# The node of the lowest triplet S state of two-electron atoms

Two nonrelativistic electrons move about a fixed point nucleus of charge $Z>0$, treated as continuous. The constants $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ fix one length $a_0$ and one energy $E_h$. In these units $Z$ is the sole parameter of

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.$$

Let $E$ be the bottom of the triplet S spectrum and $I=-Z^2/2-E$ the ionization energy. The level is bound if $I>0$.

## Results

1. **Node.** When the level is bound, its complete node is $r_1=r_2$, with two pockets, and the fixed-node energy for this node equals $E$. This extends to any central potential that binds the level and is bounded apart from a Coulomb singularity at the origin.
2. **Large charge.** $E=-\frac58Z^2+\frac{137}{729}Z+O(1)$.
3. **Small charge.** The level is unbound for $Z\le\frac12$ and bound for $Z>1$. For small $\delta=Z-1>0$, $I\ge\frac12\delta^2-10\delta^3+O(\delta^4)$.

## Proofs

**Node.** An S function depends on $(r_1,r_2,r_{12})$ alone. Exchange preserves $r_{12}$, so spatial antisymmetry forces $\Psi=0$ at $r_1=r_2$.

Restriction to the connected region $D$, where $r_1<r_2$, maps triplet S functions one-to-one onto rotation-invariant functions vanishing on its boundary, and preserves the energy expectation value. The lowest state $\Psi$, taken real, minimizes this value, and so does $|\Psi|$ on $D$. Hence $|\Psi|$ solves the Schrödinger equation there, and Harnack's inequality makes it strictly positive. A positive eigenfunction is the Dirichlet ground state, whose energy defines the fixed-node energy. Exchange maps $D$ onto the second pocket.

**Large charge.** With $\rho=Zr$,

$$H=Z^2\left(H_0+\frac1{Z\rho_{12}}\right),$$

where $H_0$ describes two independent electrons bound by unit charge. Lengths thus scale as $1/Z$, energies as $Z^2$ and imaginary times as $1/Z^2$, while the node is unchanged.

The lowest triplet S state of $H_0$, with energy $-\frac58$, is the determinant of the radial orbitals $R_1=2e^{-\rho}$ and $R_2=(2-\rho)e^{-\rho/2}/\sqrt8$. Angular averaging replaces $1/\rho_{12}$ by $1/\max(\rho_1,\rho_2)$, giving the direct and exchange integrals $J=\frac{17}{81}$ and $K=\frac{16}{729}$. The first-order correction is $(J-K)Z=\frac{137}{729}Z$.

The two-term energy is an expectation value and bounds $E$ from above. Dropping the positive repulsion gives the lower bound $-\frac58Z^2$. At leading order the next triplet S level, 1s3s, lies $\frac5{72}Z^2$ higher, so its relative amplitude decays in imaginary time over $\tau=72/(5Z^2)$.

**Small charge.** In $D$, $r_{12}\le2r_2$, so $-Z/r_2+1/r_{12}\ge0$ for $Z\le\frac12$. The inner electron contributes at least $-Z^2/2$, which excludes binding.

For $Z>1$, antisymmetrize normalized orbitals proportional to $e^{-Zr}$ and $e^{-\zeta r}$, with $0<\zeta<Z$. Their squared overlap and their direct and exchange integrals are

$$s^2=\frac{64Z^3\zeta^3}{(Z+\zeta)^6},\quad J'=\zeta-\frac{\zeta^3(2Z+\zeta)}{(Z+\zeta)^3},\quad K'=\tfrac5{16}(Z+\zeta)s^2.$$

The variational principle gives

$$-I\le\frac{\frac12\zeta^2-Z\zeta+\frac12Z^2s^2+J'-K'}{1-s^2}.$$

As $\zeta\to0$ the right side is $-\delta\zeta+O(\zeta^2)$, which proves binding. Setting $\zeta=\delta$ and expanding gives $-\frac12\delta^2+(32-2-20)\delta^3+O(\delta^4)$, the stated bound.

## Crossovers

Define a crossover by equality of the leading term and its correction. The small-charge bound crosses over at $\delta=\frac1{20}$. The large-charge expansion $I=\frac18Z^2-(J-K)Z+O(1)$ does so at $Z_\times=8(J-K)$, which is 1.50.

## Be²⁺ 1s2s ³S

With $Z$ = 4, the ion lies on the large-charge side: the first-order repulsion removes 37.6% of the leading ionization energy.

| Quantity | Value |
|---|---|
| Length scale $a_0/Z$ | 13.2 pm |
| Leading-order decay time $\tau$ | 0.900 $\hbar/E_h$ |
| Lower bound on $E$ | −10.00 $E_h$ |
| Upper bound on $E$ | −9.248 $E_h$ |
| Lower bound on $I$ | 34.0 eV |
| Upper bound on $I$ | 54.4 eV |

The fixed-node energy of Be²⁺ with the node $r_1=r_2$ equals $E$ and therefore lies between the two bounds on $E$.

The plot below shows the corresponding bounds on $I/Z^2$ as functions of $Z$: the upper bound $\frac18$, the two-term lower bound $\frac18-(J-K)/Z$, and the variational lower bound with $\zeta$ optimized at each charge. The two-term bound is the tighter lower bound for Be²⁺ and approaches the upper bound as $Z$ grows, but it turns negative below $Z_\times$ = 1.50. The variational bound stays positive for all $Z>1$ and so establishes binding below the crossover as well.

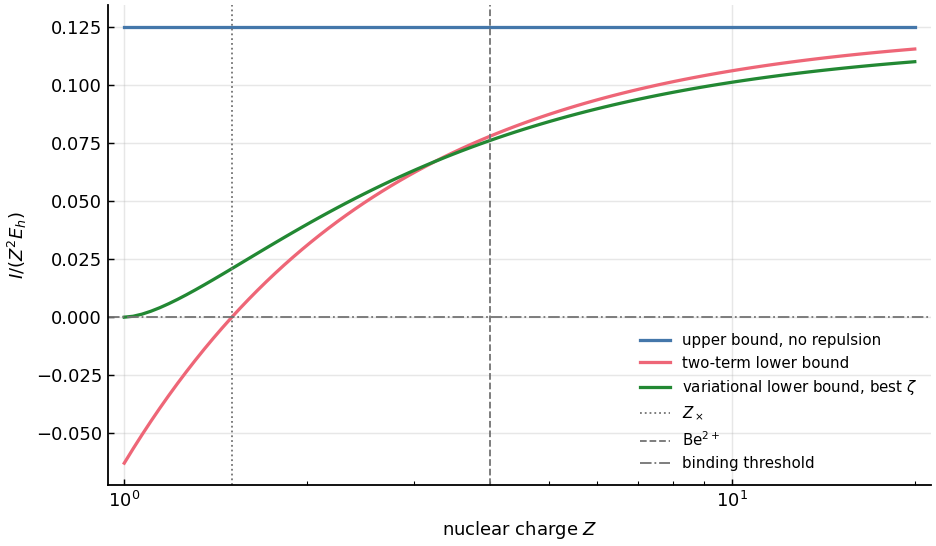

